**Claim.** Once the correlation length of a disorder potential is several times the decay length of the bound electron, Kane's exponent $B_K=\varepsilon^2/2\sigma^2$ is good enough for the deep band tail.

Here $\varepsilon$ is the depth below the mean band edge and $\sigma$ the rms potential. The test case is one parabolic band of mass $m$ in a Gaussian random potential with correlation $e^{-r/L}$, where $L$ is the correlation length. The exponent $B$ comes from minimising over localised states, to leading exponential order for small $\sigma$. The kinetic scale is $T_L=1/2mL^2$ ($\hbar=1$), so with the decay length $\ell=1/\sqrt{2m\varepsilon}$ the lower axis of panel (b) is simply $(L/\ell)^2$.

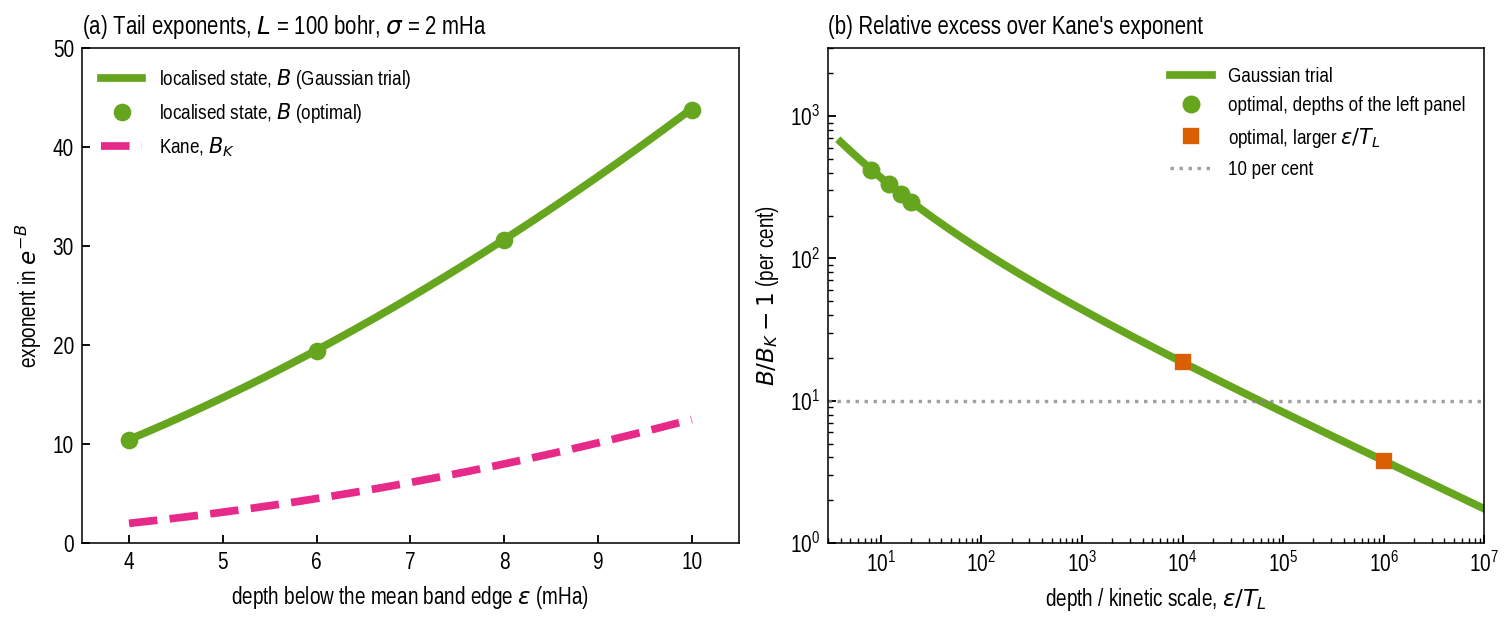

**Where it fails.** The rightmost green circle in (b) has $L/\ell=\sqrt{20}\approx4.5$, which meets the claim's condition. Its height corresponds to the gap between the two curves at the right end of (a), where $B$ is about 3.5 times $B_K$.

**Where it holds.** Follow the green curve in (b) to the dotted line and take the square root of the abscissa there: for this correlation, Kane's exponent is good to 10 per cent only for $L\gtrsim250\,\ell$. The approach is slow because $e^{-r/L}$ falls linearly from $r=0$, which makes the potential rough even on scales far below $L$. A state of size $a\ll L$ still averages away a fraction of order $a/L$ of the variance, while shrinking it costs kinetic energy proportional to $1/a^2$. The best compromise leaves an excess falling as $(\varepsilon/T_L)^{-1/3}$, close to the slope between the orange squares.

**A second limit.** The exponential factor depends on the difference $B-B_K$. On the dotted line this is $0.1\,B_K$, so Kane's factor is too large by at most $e$ only while $B_K\le10$. Going deeper at fixed $L$ and $\sigma$ improves the ratio in (b) but widens the gap in (a). Prefactors, not included here, also enter the density of states itself.